\section*{Uncured rim width from oxygen resupply: comments in the margin}

\noindent\textbf{The statement.} A liquid imprint resist fills the gap between a template and a substrate. The dissolved oxygen concentration at its edge is held at $c_0$, and light releases radicals at the rate $R_i$ per unit volume. In the steady state of a one-dimensional model with zero-order scavenging, a zone at the edge remains inhibited. Its width is
\begin{equation}
w=\sqrt{\frac{2Dc_0}{R_i}},\qquad w\propto I^{-1/2},
\label{eq:result}
\end{equation}
where $D$ is the diffusivity of oxygen in the liquid resist. The width varies as the inverse square root of intensity, which here means the irradiance $I$ in the film. Each comment below takes up a phrase of this statement, a feature of its result, or a condition that it leaves unstated.

\paragraph{Beside ``one-dimensional''.}
Let $x$ run from the edge into the film, $z$ across its thickness $h_f$, and let nothing vary along the edge. Five premises reduce the problem to one coordinate. The edge is a fixed plane at $x=0$. The liquid is at rest. Template and substrate are impermeable to oxygen. Radicals are released uniformly over the film. Radicals react where they are released, so that oxygen is the one species that diffuses.

A concentration $c(x)$ without dependence on $z$ then has zero flux through both faces, as impermeability demands. Let $S(c)$ be the oxygen consumed per unit volume and time. In a slice between $x$ and $x+\mathrm{d}x$, the steady balance per unit length of edge is
\begin{equation}
h_f\left[-Dc'(x)+Dc'(x+\mathrm{d}x)\right]=h_f\,S(c)\,\mathrm{d}x .
\end{equation}
The left side is inflow minus outflow, by Fick's law. The thickness cancels, and for constant $D$
\begin{equation}
D\,c''(x)=S(c).
\label{eq:balance}
\end{equation}
Film thickness therefore does not enter the rim width under these premises.

\paragraph{Beside ``held at $c_0$''.}
The symbol $c_0$ denotes the concentration on the liquid side of the edge, because \eqref{eq:balance} describes the liquid. If the gas outside has constant oxygen partial pressure $p$ and the edge is in equilibrium with it, Henry's law gives $c_0=Hp$, with $H$ the solubility coefficient in moles per volume and pressure. The gas-phase concentration $p/RT$ would be a different quantity. The far end of the film, at $x=L$, is either an impermeable wall or the symmetry plane of a strip of full width $2L$. Both mean $c'(L)=0$.

\paragraph{Beside ``zero-order scavenging''.}
A reaction between a radical and an oxygen molecule is first order in each partner. The zero order appears after the radical concentration $r$ has been eliminated. Suppose that a radical meets one of two fates: it binds one oxygen molecule, with rate constant $k_O$, or it is lost by a first-order step, such as trapping, with rate constant $k_1$. The peroxy radical made in the first case neither adds monomer, nor binds further oxygen, nor gives oxygen back. A steady radical concentration requires
\begin{equation}
R_i=k_O\,r\,c+k_1 r .
\end{equation}
With $K=k_1/k_O$, a concentration, this gives
\begin{equation}
r(c)=\frac{R_i}{k_1}\,\frac{K}{K+c},
\qquad
S(c)=k_O\,r\,c=R_i\,\frac{c}{K+c}.
\label{eq:smooth}
\end{equation}
Now let $k_O\to\infty$ at fixed $k_1$, so that $K\to0$. At every fixed $c>0$ the consumption tends to $R_i$, while at $c=0$ it is zero for every $K$. The limiting law is
\begin{equation}
S(c)=\begin{cases}R_i, & c>0,\\ 0, & c=0.\end{cases}
\label{eq:zero}
\end{equation}
Less oxygen means more surviving radicals, and the product $rc$ stays fixed by the supply of radicals.

The second line of \eqref{eq:zero} belongs to the law. Without it, oxygen would be consumed where there is none, and the concentration would become negative.

\paragraph{Beside ``inhibited''.}
Let monomer with concentration $m$ be consumed at the rate $k_p r m$, with $k_p$ the propagation constant. By \eqref{eq:smooth}, the radical concentration relative to that in oxygen-free resist is
\begin{equation}
\frac{r(c)}{r(0)}=\frac{K}{K+c}\;\longrightarrow\;0
\qquad (K\to0,\ c>0).
\end{equation}
In the limit used for \eqref{eq:zero}, propagation stops wherever $c>0$ and proceeds where $c=0$. The uncured rim is thus the region of positive oxygen concentration, and its width is found from the oxygen balance.

\paragraph{Beside ``a zone'': why one piece, next to the edge.}
Could a second pocket of oxygen survive deeper in the film? Suppose that $c>0$ begins again at some $x=a>0$ with $c(a)=0$. Since $c$ rises from zero there, $c'(a^+)\ge0$. Inside the pocket $Dc''=R_i>0$, so $c'$ increases strictly and is positive after $a$. The concentration then keeps growing and cannot return to zero. Nor can the pocket extend to the far end, where $c'(L)=0$ is required. No such pocket exists. Oxygen occupies a single interval that starts at the edge.

\paragraph{Beside the missing boundary condition.}
Equation \eqref{eq:balance} is of second order, and the end $w$ of the oxygen interval is itself unknown. Three conditions are needed:
\begin{equation}
c(0)=c_0,\qquad c(w)=0,\qquad c'(w)=0 .
\label{eq:bc}
\end{equation}
The first is the held edge, and the second defines $w$. The third follows from the balance. Integrate \eqref{eq:balance} from $w-\delta$ to $w+\delta$. Because $0\le S\le R_i$,
\begin{equation}
0\le D\,c'(w+\delta)-D\,c'(w-\delta)\le 2\delta R_i .
\end{equation}
As $\delta\to0$ the difference vanishes, so the flux is continuous at $w$. On the far side $c=0$ throughout and the flux is zero. Hence it is zero on the near side too.

What goes wrong if the third condition is dropped can be seen with a trial end $v$. The solution of $Dc''=R_i$ with $c(0)=c_0$ and $c(v)=0$ is
\begin{equation}
c_v(x)=c_0\left(1-\frac{x}{v}\right)-\frac{R_i}{2D}\,x\,(v-x),
\end{equation}
and its slope at the trial end is
\begin{equation}
c_v'(v)=-\frac{c_0}{v}+\frac{R_iv}{2D}
=\frac{R_i}{2Dv}\left(v^2-\frac{2Dc_0}{R_i}\right).
\label{eq:trial}
\end{equation}
For $v^2<2Dc_0/R_i$ the slope is negative: oxygen arrives at $v$ with nothing there to take it up. For $v^2>2Dc_0/R_i$ the slope is positive, so $c_v$ is negative just before $v$. One positive value of $v$ remains.

\paragraph{Beside the square root.}
The solution follows in two integrations that start at the inner end. For $0<x<w$, integrating $Dc''=R_i$ from $x$ to $w$ and using $c'(w)=0$ gives
\begin{equation}
D\,c'(x)=-R_i\,(w-x).
\label{eq:flux}
\end{equation}
A second integration from $x$ to $w$, with $c(w)=0$, gives
\begin{equation}
c(x)=\frac{R_i}{2D}\,(w-x)^2 .
\label{eq:parabola}
\end{equation}
The condition at the edge reads $c_0=R_iw^2/(2D)$. Its positive root is the width in \eqref{eq:result}, and the profile can be written
\begin{equation}
c(x)=c_0\left(1-\frac{x}{w}\right)^2,\qquad 0\le x\le w .
\label{eq:profile}
\end{equation}

\paragraph{Beside the factor 2.}
At the edge, \eqref{eq:flux} gives an inward flux $-Dc'(0)=R_iw$, which equals the total consumption in the rim per unit edge area. By \eqref{eq:profile} the same flux is $2Dc_0/w$. A straight profile from $c_0$ to zero would carry $Dc_0/w$, half as much, and equating that to $R_iw$ would give a width too small by the factor $\sqrt2$. The true profile is steeper at the edge because the entire supply passes there, whereas at depth $x$ the flux needs to feed the remaining length $w-x$ alone.

\paragraph{Beside the sharp end.}
For $K>0$ the law \eqref{eq:smooth} has no jump, and oxygen has no sharp end. Does the width survive the limit? Take a film without a far end, $L\to\infty$, and a bounded solution $c\ge0$. Then $c''\ge0$, and a bounded convex function on a half-line cannot increase anywhere. So $c$ falls to a limit and $c'\to0$. The limit must be zero, since a positive one would leave $c''$ above a positive bound. Multiply \eqref{eq:balance} by $c'$ and integrate from $x$ to infinity:
\begin{equation}
\frac{D}{2}\,c'^2=\int_0^{c}S(s)\,\mathrm{d}s
=R_i\left[c-K\ln\!\left(1+\frac{c}{K}\right)\right].
\label{eq:first}
\end{equation}
With $c'<0$, the depth at which the concentration has fallen to $c_1$ is
\begin{equation}
x(c_1)=\sqrt{\frac{D}{2R_i}}\int_{c_1}^{c_0}
\frac{\mathrm{d}c}{\sqrt{c-K\ln(1+c/K)}} .
\label{eq:depth}
\end{equation}
On the interval from a fixed $c_1>0$ to $c_0$, the logarithmic term is at most $K\ln(1+c_0/K)$, which tends to zero with $K$. The integrand thus converges uniformly to $c^{-1/2}$, and
\begin{equation}
x(c_1)\;\longrightarrow\;
\sqrt{\frac{2D}{R_i}}\left(\sqrt{c_0}-\sqrt{c_1}\right)
=w\left(1-\sqrt{\frac{c_1}{c_0}}\right).
\label{eq:depthlimit}
\end{equation}
This is \eqref{eq:profile} solved for $x$. Letting $c_1\to0$ afterwards recovers $w$.

How small must $K$ be for the sharp end to describe the oxygen well? The plot shows the depth \eqref{eq:depth}, in units of $w$, at which the concentration has fallen to $c_1$, for three fixed ratios $K/c_0$ and for the limit \eqref{eq:depthlimit}. The curves close in on the limit as $K/c_0$ falls; the gap is widest at low $c_1$, where for the largest ratio a tail of oxygen reaches well beyond $w$.

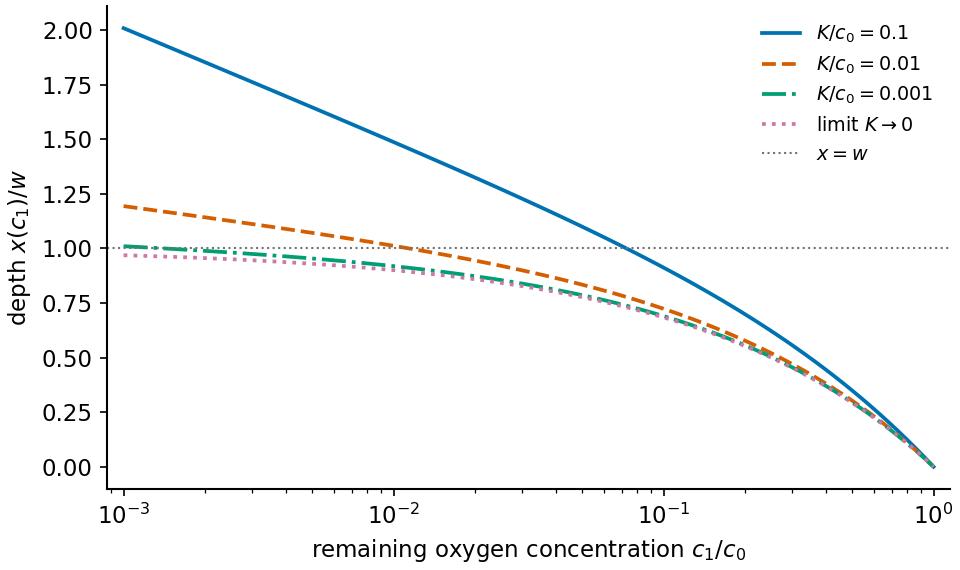

\paragraph{Beside the unstated far end.}
The result needs $L>w$. Suppose instead that oxygen fills the film up to $x=L$. Then $Dc''=R_i$ holds throughout, and $c(0)=c_0$ with $c'(L)=0$ gives
\begin{equation}
c(x)=c_0-\frac{R_i}{2D}\left(2Lx-x^2\right),
\qquad
c(L)=c_0\left(1-\frac{L^2}{w^2}\right).
\label{eq:strip}
\end{equation}
This is positive at $x=L$ when $L<w$. A strip open to oxygen at both edges therefore stays uncured across its full width if that width is below $2w$. For $L>w$ the assumption fails, and an oxygen-free core of half-width $L-w$ exists.

\paragraph{Beside ``steady''.}
Steadiness is a premise: the light stays on until the oxygen profile no longer changes, while $D$ in the rim and the radical supply keep their values. Two times belong to the result. Far from the edge, in resist that starts uniformly at $c_0$, there is no gradient and $\partial c/\partial t=-R_i$. Oxygen there is used up after the induction time
\begin{equation}
t_i=\frac{c_0}{R_i},\qquad\text{so that}\qquad w^2=2Dt_i .
\label{eq:time}
\end{equation}
Since $2Dt$ is the mean square displacement of a freely diffusing molecule along one axis, the rim width equals the root-mean-square distance that oxygen diffuses along $x$ in one induction time.

The second time is the turnover of oxygen in the finished rim. By \eqref{eq:profile}, the rim holds
\begin{equation}
\int_0^w c\,\mathrm{d}x=\frac{c_0w}{3}
\label{eq:stock}
\end{equation}
per unit edge area and consumes $R_iw$. The quotient is $c_0/(3R_i)=t_i/3$.

\paragraph{Beside ``inverse square root of intensity''.}
This step needs $R_i\propto I$, which comes from the photochemistry. Let $a$ be the Napierian absorption coefficient due to the photoinitiator, so that power $aI$ is absorbed per unit volume. Let $\phi$ be the fraction of absorbed photons that each release two radicals able to react with oxygen. With $E_m=N_\mathrm{A}hc_\mathrm{L}/\lambda$ the energy of one mole of photons, where $c_\mathrm{L}$ is the speed of light and $\lambda$ the vacuum wavelength,
\begin{equation}
R_i=\frac{2\phi aI}{E_m},
\qquad
w=\sqrt{\frac{Dc_0E_m}{\phi aI}} .
\label{eq:light}
\end{equation}
The 2 in $R_i$ counts radicals per cleavage. It cancels the 2 of \eqref{eq:result}, which came from integrating twice. At constant $D$, $c_0$, $\phi$, $a$ and $\lambda$,
\begin{equation}
\frac{\mathrm{d}\ln w}{\mathrm{d}\ln I}=-\frac12 .
\label{eq:slope}
\end{equation}

This exponent must be kept apart from another square root. If radicals are lost in pairs, the balance is $R_i=k_Orc+2k_tr^2$, with $k_t$ the termination constant. In oxygen-free resist $r=\sqrt{R_i/(2k_t)}$, so the propagation rate at given $m$ grows as $I^{1/2}$. In the rim, however, $r\le R_i/(k_Oc)$, and the consumption obeys
\begin{equation}
R_i\ \ge\ S=R_i-2k_tr^2\ \ge\ R_i-\frac{2k_tR_i^2}{k_O^2c^2}
\;\longrightarrow\;R_i\qquad(k_O\to\infty).
\end{equation}
Scavenging remains linear in $I$ for this loss law too. The exponent $-\tfrac12$ of the rim comes from diffusion, through $w^2\propto1/R_i$.

\paragraph{Beside the symbols: a case in numbers.}
Consider a model viscous resist with oxygen diffusivity $D=$ 10⁻¹¹ m$^2$/s and an assumed edge concentration $c_0=$ 1 mol/m$^3$. The film is 100 nm thick and its far end lies 1 mm from the edge. It receives 1000 W/m$^2$ at 365 nm. The initiator has an assumed absorption coefficient $a=$ 100 cm$^{-1}$ and an assumed yield $\phi=$ 0.5. In a single pass the irradiance falls by the fraction 0.00100 across the film, and the model takes it as uniform.

One mole of photons carries $E_m=$ 328 kJ/mol. Equation \eqref{eq:light} gives the radical supply
\[
R_i=\frac{2\phi aI}{E_m}=\text{30.5 mol\,m$^{-3}$\,s$^{-1}$},
\]
and \eqref{eq:result} gives the rim width
\[
w=\sqrt{\frac{2Dc_0}{R_i}}=\text{810 nm}.
\]
This is smaller than the distance to the far end, as the derivation requires. The induction time is $t_i=$ 32.8 ms. At four times the irradiance, with all else unchanged, the rim of this model is 405 nm wide, half the former value.